\section*{Entanglement concentration and dilution: limits and scaling}

\subsection*{Parameters}

Alice and Bob share $n$ copies of
\begin{equation}\label{eq:state}
|\psi\rangle=\sqrt q\,|00\rangle+\sqrt p\,|11\rangle,\qquad q=1-p,\quad 0<p\le\tfrac12,
\end{equation}
and use noiseless local operations and classical communication (LOCC). An output $\rho$ has fidelity $F=\langle\phi|\rho|\phi\rangle$ with a target $|\phi\rangle$; the tolerated error $1-F$ is $\epsilon$. With time and energy unrestricted, no dimensional scale enters, and a count of Bell pairs (ebits) depends on the pure numbers $n$, $p$ and $\epsilon$. We write $\lg=\log_2$ and $\delta=q-p$.

The Schmidt weights (squared amplitudes) of $|\psi\rangle^{\otimes n}$ are $\lambda_k=p^kq^{n-k}$. The Hamming weight $k$, the number of ones in Alice's string, has probability $P_k=\binom nk\lambda_k$. The variable $X=-\lg\lambda_k$ is linear in $k$, with mean $nE$ and variance $nV$, where
\begin{equation}
E=S(\rho_A)=-p\lg p-q\lg q,\qquad V=pq\lg^2(q/p),
\end{equation}
and $S(\rho_A)$ is the entropy of one of Alice's qubits. Expansion for $p\to0$ and $\delta\to0$ gives
\begin{align}
E&=p\lg\frac ep-\frac{p^2}{2\ln2}+O(p^3), & V&=p\lg^2p\left[1-p+O\!\left(\frac{p}{|\ln p|}\right)\right],\label{eq:weak}\\
E&=1-\frac{\delta^2}{2\ln2}+O(\delta^4), & V&=\frac{\delta^2-\delta^4/3}{\ln^22}+O(\delta^6).\label{eq:balanced}
\end{align}

\subsection*{Mean yield}

Alice measures $k$ without resolving individual qubits. The surviving terms have equal amplitudes and form a maximally entangled state of rank $\binom nk$. Since $\lg\binom nk=X+\lg P_k$, the mean yield in ebits is
\begin{equation}\label{eq:yield}
Y=\sum_kP_k\lg\binom nk=nE-H,\qquad H=-\sum_kP_k\lg P_k .
\end{equation}
One copy gives $Y=0$ and two give $Y=2pq$. For fixed $n\ge2$ and $np\ll1$, the terms $k=1,2$ give
\begin{equation}\label{eq:small}
Y=np\lg n-\binom n2p^2\lg\frac{2n}{n-1}+O(p^3).
\end{equation}
The efficiency $Y/(nE)\simeq\lg n/\lg(e/p)$ therefore vanishes as $p\to0$.

For $n\to\infty$ at fixed $p$, expand Stirling's series for $\ln k!$ about $\mu=np$. The second, third and fourth central moments, $\mu q$, $\mu q\delta$ and $3\mu^2q^2+O(\mu)$, give
\begin{equation}
\langle\ln k!\rangle=\left(\mu+\tfrac12\right)\ln\mu-\mu+\tfrac12\ln2\pi+\frac q2+\frac{1-q-q^2}{12\mu}+O(\mu^{-2}).
\end{equation}
Subtracting this and its $p\leftrightarrow q$ counterpart from $\ln n!$ leaves
\begin{equation}\label{eq:large}
Y=nE-\tfrac12\lg(2\pi e\,npq)+\frac{\delta^2}{12\,npq\ln2}+O(n^{-2}).
\end{equation}
The expansion parameters $np$ and $1/(npq)$ place the crossover between the two series at $np\sim1$.

\subsection*{A prescribed number of Bell pairs}

Fix $p<1/2$ and put $a=n^{1/4}$. To dilute $m$ Bell pairs, Alice prepares $|\psi\rangle^{\otimes n}$ truncated to its $2^m$ largest weights and teleports Bob's half. The fidelity $F_+$ is the sum of these weights, which is optimal because LOCC cannot increase Schmidt rank. At most $2^m$ weights reach $2^{-m}$, and retained weights below $2^{-m-a}$ total at most $2^{-a}$, so
\begin{equation}
\Pr(X\le m)\le F_+\le\Pr(X\le m+a)+2^{-a}.
\end{equation}

For concentration, Nielsen's majorization theorem says that a pure state yields $m$ Bell pairs with certainty precisely when its largest weight is at most $2^{-m}$. The weight measurement thus succeeds when $\binom nk\ge2^m$. Conversely, the component with $X\le m-a$ has rank at most $2^{m-a}$, so its fidelity with $m$ Bell pairs cannot exceed $2^{-a}$. For any protocol $\sqrt F$ is a seminorm of the input vector, and the triangle inequality bounds the optimal fidelity $F_-$:
\begin{equation}
\Pr\!\left[\lg\binom nk\ge m\right]\le F_-\le\left[\sqrt{\Pr(X>m-a)}+2^{-a/2}\right]^2 .
\end{equation}

As $n\to\infty$, $\Pr(\lg P_k<-a)\le(n+1)2^{-a}\to0$ and $a/\sqrt{nV}\to0$. The central limit theorem for $X$ then closes both pairs of bounds. The cost $m_+$ and yield $m_-$ at fixed $\epsilon$ are
\begin{equation}\label{eq:gauss}
m_\pm=nE\pm z\sqrt{nV}+o(\sqrt n),\qquad \Phi(z)=1-\epsilon,
\end{equation}
with $\Phi$ the standard normal distribution function. A fixed multiple of $\sqrt n$ leaves a finite error. Fidelity tending to one requires $z\to\infty$, which is compatible with $z/\sqrt n\to0$. The optimal rates $m_\mp/n$ at vanishing error, the distillable entanglement and the entanglement cost, are therefore
\begin{equation}
E_D=E_C=E .
\end{equation}

\subsection*{Crossovers}

The $\sqrt n$ term vanishes at $\epsilon=1/2$; take $\epsilon<1/2$. Its ratio to $nE$ is $\sqrt{n_*/n}$, where
\begin{equation}
n_*=z^2V/E^2 .
\end{equation}
By Eq.~\eqref{eq:weak}, $n_*\simeq(z^2/p)\,[1+1/\ln(1/p)]^{-2}$ for small $p$, which recovers the scale $np\sim1$ when $z$ is of order one.

At $\delta=0$ the input already consists of $n$ Bell pairs, yet the measurement loses $H$. Equating $H$ with $z\sqrt{nV}$ for large $n$ and small $\delta$, using Eqs.~\eqref{eq:balanced} and \eqref{eq:large}, gives
\begin{equation}
\delta_\times\simeq\frac{\ln(\pi en/2)}{2z\sqrt n}.
\end{equation}
For $\delta<\delta_\times$ the logarithmic loss exceeds the fluctuation term.

If $\epsilon\to0$ after $n\to\infty$, the tail $\epsilon\simeq e^{-z^2/2}/(z\sqrt{2\pi})$ gives $z^2=2L-\ln(4\pi L)+o(1)$, with $L=\ln(1/\epsilon)$. At $\epsilon=0$ and fixed $n$, the rank and Nielsen conditions give instead $m_+=n$ and $m_-=\lfloor-n\lg q\rfloor$. These depart from $nE$ at order $n$, a size that $z\sqrt{nV}$ reaches at $L\sim n$.

\subsection*{Remote ion pairs}

Model $n=100$ remote $^{171}$Yb$^+$ ion pairs as ideal qubits in the state~\eqref{eq:state}, with an assumed $p=0.2$, and set $\epsilon=0.01$, so that $z=2.33$. Then $nE=72.19$, $H=4.04$ and $Y=68.15$ ebits. The crossovers are $n_*=6.65$ and $\delta_\times=0.13$. Since $\delta=0.60$ exceeds $\delta_\times$, the fluctuation term, $18.6$ ebits, is larger than $H$.

The two explicit terms of Eq.~\eqref{eq:gauss} give $m_-\approx53.6$ and $m_+\approx90.8$. Direct binomial sums show that the weight measurement delivers at most $47$ Bell pairs with failure probability below $\epsilon$, succeeding with probability $0.994$. Dilution needs $85$ pairs and reaches $F_+=0.992$. At zero error the yield falls to $32$ and the cost rises to $100$.

Three further assumed values of $p$ trace the crossover of the mean yield, in ebits, at the same $n$:
\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ & $nE$ & Sum \eqref{eq:yield} & Series \eqref{eq:small} & Series \eqref{eq:large}\\
\hline
0.001 & 1.141 & 0.659 & 0.659 & 1.954\\
0.01 & 8.08 & 6.20 & 6.14 & 6.16\\
0.05 & 28.64 & 25.49 & 20.66 & 25.49\\
\hline
\end{tabular}
\end{center}
In the middle row, where $np=1$, both series agree with the sum to within 2 percent.

The crossover between the two series for the mean yield shows in the efficiency $Y/(nE)$, plotted against $p$ at $n=100$. Series~\eqref{eq:small} follows the sum~\eqref{eq:yield} for $np<1$ and falls below it at larger $p$, while series~\eqref{eq:large} follows it for $np>1$ and, at the smallest $p$, even exceeds the bound $Y=nE$. The exact efficiency rises smoothly through the crossover, from 0.58 at $p=0.001$ to 0.89 at $p=0.05$.

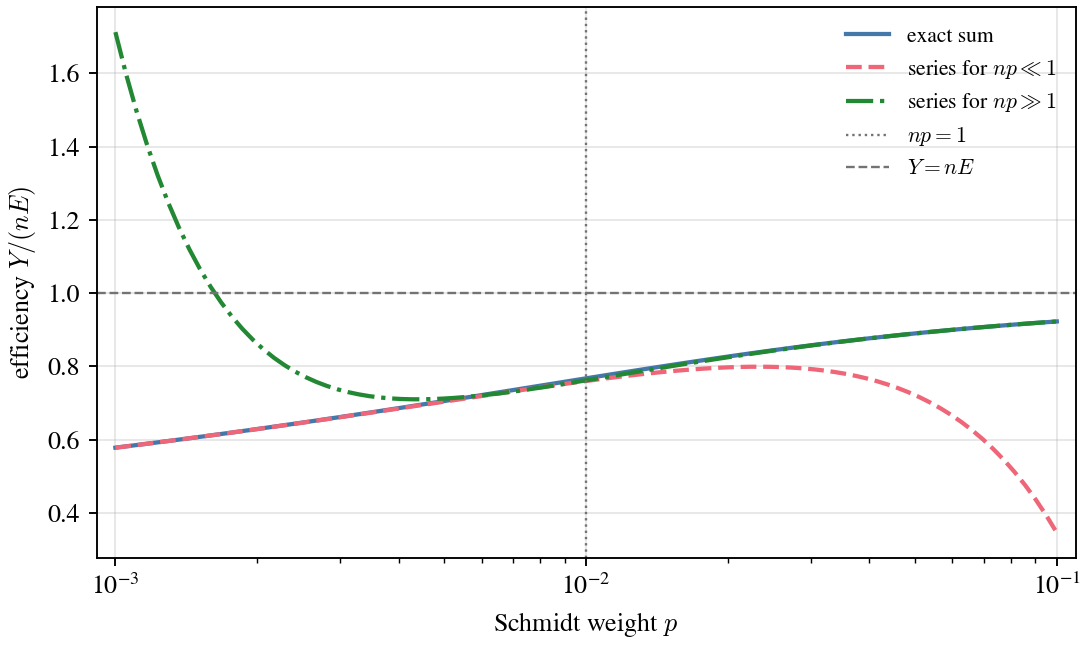

